Student: For gold-coated particles on an aluminium pad, the mean recession rate of the pad is given as

v₀ = iL (1 + Ac/Aa) M/(zFρ). (1)

Here iL is the diffusion-limited current density of oxygen reduction, and Aa and Ac are the wetted areas of the aluminium anode and the gold cathode. M and ρ are the molar mass and density of the anode, z is the number of electrons per atom oxidised, and F is the Faraday constant. According to this I can raise the rate without limit by crinkling the gold. But all the oxygen has to come through the same layer of moist adhesive. How can both be true?

Lecturer: With iL held fixed they cannot, and the derivation shows which assumption gives way. Take the pad as the plane y = 0. A moist, ion-conducting layer covers the pad and the particles up to the plane y = δ, where the concentration c of dissolved oxygen is held at c₀. Oxygen diffuses steadily with a uniform coefficient D, so ∇²c = 0 in the layer. The arrangement of particles repeats laterally, and one repeating cell has the plan area A. We hold the geometry fixed, so our rates are initial rates.

The sole cathodic reaction is O₂ + 2H₂O + 4e⁻ → 4OH⁻. We take it to be diffusion-limited on both metals, which means c = 0 on every wetted metal surface. The gold coating is inert, closed and in electrical contact with the pad, and all anodic current oxidises aluminium.

Student: None of that says anything about crinkles yet.

Lecturer: No, and we keep all of it. By the maximum principle c lies between 0 and c₀, so oxygen flows into the metal at every point. The local reduction current density, counted positive, is i = 4FD|∇c|. Call its integral over all the wetted metal of one cell I. Charge conservation makes the anodic current equal to I. By Faraday's law that current oxidises a volume IM/(zFρ) of aluminium per unit time, and spreading this volume over the anode gives

v = I M/(zFρAa). (2)

To get from (2) to (1) you put I = iL(Aa + Ac). That is where the assumption enters: every piece of wetted metal is taken to draw the same density, that of a flat electrode,

iL = 4FDc₀/δ. (3)

Student: Is that ever true when there are two metals?

Lecturer: It is true when the gold lies flush with the pad. Then c = c₀y/δ meets every boundary condition, whatever the pattern of the gold, and (1) holds as it stands. But particles stand out of the pad, so let us drop the assumption of a uniform density and calculate i.

Model each particle as a sphere of radius a embedded to its equator, so that a gold hemisphere stands on the pad. If a cell holds N of them, without overlap, they cover the fraction f = Nπa²/A of the plan area. Each hemisphere has twice the area of its footprint, so

Aa = (1 − f)A, Ac = 2fA.

Equation (1) therefore amounts to a total current iL A(1 + f).

Student: A hemisphere reaches up toward the supply. I expect it to draw more than iL, and then (1) is too low.

Lecturer: Let us test both halves of that. For a ≪ δ and particles many radii apart (so that f ≪ 1), each particle sits by itself in the gradient c₀/δ. With r the distance from its centre, the concentration near it is

c = (c₀/δ) y (1 − a³/r³). (4)

Both terms are harmonic, since y/r³ is −∂(1/r)/∂y. The expression vanishes on the pad, y = 0, and on the gold, r = a, and it approaches the flat solution for r ≫ a. Write y = r cos φ, with φ measured from the vertical, and let s be the distance from the particle's centre along the pad. The normal derivatives of (4) give

i = 3iL cos φ on the gold,
i = iL(1 − a³/s³) on the pad. (5)

A ring of the hemisphere has the area 2πa² sin φ dφ. Integrating from φ = 0 to π/2, the gold draws 3πa²iL. Its area is 2πa², so its mean density is 3/2 times iL.

Student: Then I was right.

Lecturer: About the gold, yes. But (2) contains the total current, and (5) says that the pad around the particle draws less than iL. The deficit is the integral of iL(a³/s³) 2πs ds from s = a to infinity, which is 2πa²iL. Subtract that from the gold's 3πa²iL and you are left with πa²iL. That is the current which the footprint would have drawn if it had been flat. In this approximation everything the particle gains by standing up is taken from the aluminium around it.

Student: Now you have proved too much. The top of the particle is closer to the supply, and that has to raise the total a little. Besides, (4) does not give c = c₀ at y = δ.

Lecturer: Both objections are correct, and one step answers them, because the gain comes from the condition at y = δ. Since c and y are both harmonic,

∇·(y∇c − c∇y) = y∇²c − c∇²y = 0.

Integrate this over the layer in one cell and apply the divergence theorem. The contributions of opposite side faces cancel by periodicity. On the top face y = δ and c = c₀, and in the steady state all the oxygen consumed enters there, so that face contributes δI/(4FD) − c₀A. On the metal c = 0, and the outward normal of the layer points into the metal, so the normal derivative of c is −i/(4FD). The metal contributes −∫ y i dS/(4FD). Set the sum to zero, multiply by 4FD/δ and use (3):

I = iL A + (1/δ) ∫ y i dS. (6)

The integral runs over the wetted metal. We made no expansion here, so (6) holds for any shape of particle below the top face and for any coverage.

Student: The wetted area has disappeared from the leading term.

Lecturer: Yes, the leading term contains the plan area. The second term is your gain from being closer to the supply: each element of current counts again with the weight y/δ. The pad has y = 0 and adds nothing to it. For one hemisphere put y = a cos φ and take i from (5). The integral becomes 6πa³iL times the integral of cos²φ sin φ from 0 to π/2. The latter is 1/3, which leaves 2πa³iL. With N = fA/(πa²) particles,

I = iL A (1 + 2fa/δ). (7)

Put this into (2) and express f through the two areas, using f/(1 − f) = Ac/(2Aa):

v = iL [1 + (1/2 + a/δ) Ac/Aa] M/(zFρ). (8)

That is the corrected rate for particles many radii apart, with the gain kept to first order in f and in a/δ. The cathode area counts with the weight 1/2 + a/δ instead of 1. The 1/2 is the ratio of footprint to wetted area, and a/δ is the effect of height. Relative to (1), the correction is

v/v₀ − 1 = −f(1 − 2a/δ)/(1 + f). (9)

It is negative for a ≪ δ, so (1) is too high.

Student: You agreed that (4) misses the top boundary, and it ignores the neighbouring particles as well. Then you used it inside the integral. Why should I trust (7)?

Lecturer: Because we can bound what was left out. Choose one particle and let w be the right side of (4) divided by 1 − a³/δ³. It is harmonic and bounded throughout the layer. On the top face r ≥ δ, so w ≥ c₀ there. On the pad and on all the other particles y ≥ 0 and r ≥ a, so w ≥ 0. Thus w ≥ c on the whole boundary, and by the maximum principle w ≥ c everywhere in the layer.

On the chosen particle both functions vanish, so the normal gradient of c cannot exceed that of w. The true density on the gold is therefore at most 3iL cos φ/(1 − a³/δ³). The integral in (6) also cannot be negative. Together these give

1 ≤ I/(iL A) ≤ 1 + (2fa/δ)/(1 − a³/δ³). (10)

This holds for any a < δ and any coverage of hemispheres that do not overlap.

Student: Then give me numbers. Does the correction matter?

Lecturer: Take a model joint with evenly spaced particles and these assumed parameters: particle radius a = 2 µm, layer thickness δ = 50 µm, coverage f = 0.1, diffusion coefficient D = 10⁻¹¹ m²/s and oxygen concentration c₀ = 0.25 mol/m³. For the pad assume z = 3 and a density of 2700 kg/m³, and take the atomic mass of aluminium as 26.98 amu. The rates that follow belong to this model.

Equation (3) gives iL = 19.3 mA/m². A bare pad, with no gold at all, would recede at iL M/(zFρ), which is 57.6 nm per day. The area ratio is Ac/Aa = 0.222, so (1) gives 70.3 nm per day. The weight in (8) is 0.54, and the corrected rate is 64.5 nm per day. By (9) that is 8.36 per cent below (1).

Student: And how much of that could be the error of your expansion?

Lecturer: The bounds (10) put the true shortfall between 8.36 and 9.09 per cent. The terms left out of (7) can therefore move it by no more than 0.73 of a percentage point, and they cannot change its sign.

Student: A correction of less than a tenth does not alarm me.

Lecturer: It is less than a tenth because most of the rate is the bare-pad term, which has not changed. Look at the part that the particles add. Equation (1) says they add 12.8 nm per day, and (8) says they add 6.91 nm per day, a little over half as much. Most of that remainder is not extra oxygen either. By (7) the total current exceeds that of the bare pad by just 0.80 per cent. The rest of the increase arises because the current is drawn from a smaller area of aluminium.

Compare (1) with (8) in the plot of rate against coverage f, with a = 2 µm, δ = 50 µm and the other parameters unchanged: at every coverage, (8) rises above the bare-pad rate only a little over half as far as (1). Just below (8) runs the lower bound from (10), which is the bare-pad current drawn from the smaller area of aluminium. The upper bound would be indistinguishable from (8) on this scale, so the true rate is confined to that narrow gap even when the particles are close together.

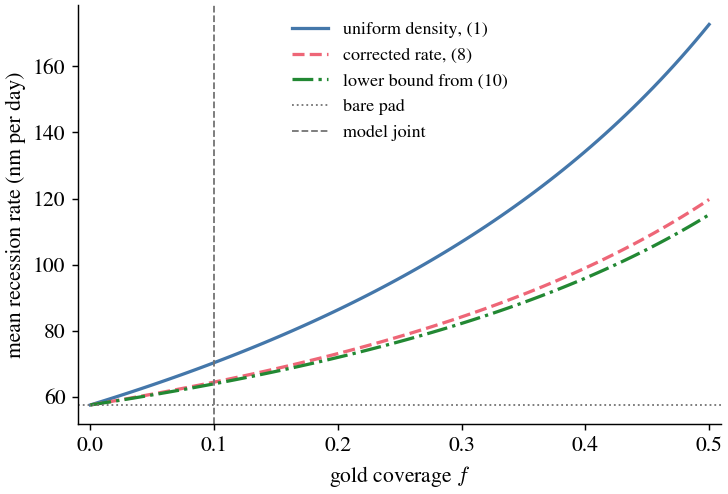

Student: I could still rescue (1) by defining iL as the mean density over the wetted metal.

Lecturer: You could, and (1) would then be (2) rewritten. But that mean is I/(Aa + Ac), which here is 0.916 times the flat-electrode value, and it changes with f and with a/δ. To know it you have to solve the diffusion problem that we have just solved.

Student: What if the particles are not pressed in, and whole spheres rest on the pad? Then I really do have more gold.

Lecturer: Equation (6) still applies. Suppose that no metal rises above a height H < δ. Then the integral in (6) lies between 0 and HI, and solving for I gives

iL A ≤ I ≤ iL A/(1 − H/δ). (11)

For whole spheres H = 2a. Each touches the pad at a point, so Aa = A, while Ac = 4fA. With the same a, δ and f, equation (1) predicts 1.40 times the bare-pad rate. Equations (2) and (11) allow at most 1.09 times that rate, and at least the bare-pad rate itself. The true rate is therefore between 22.4 and 28.6 per cent below (1). You have more gold than before, and the error of (1) is larger.

Student: And (11) settles my crinkles, because it does not contain the gold area at all.

Lecturer: It does. Under our premises, crinkling the gold below a fixed height H cannot push the current beyond iL A/(1 − H/δ), which is the current to a flat electrode raised to that height. At fixed anode area, (2) then caps the mean recession rate, however large Ac becomes.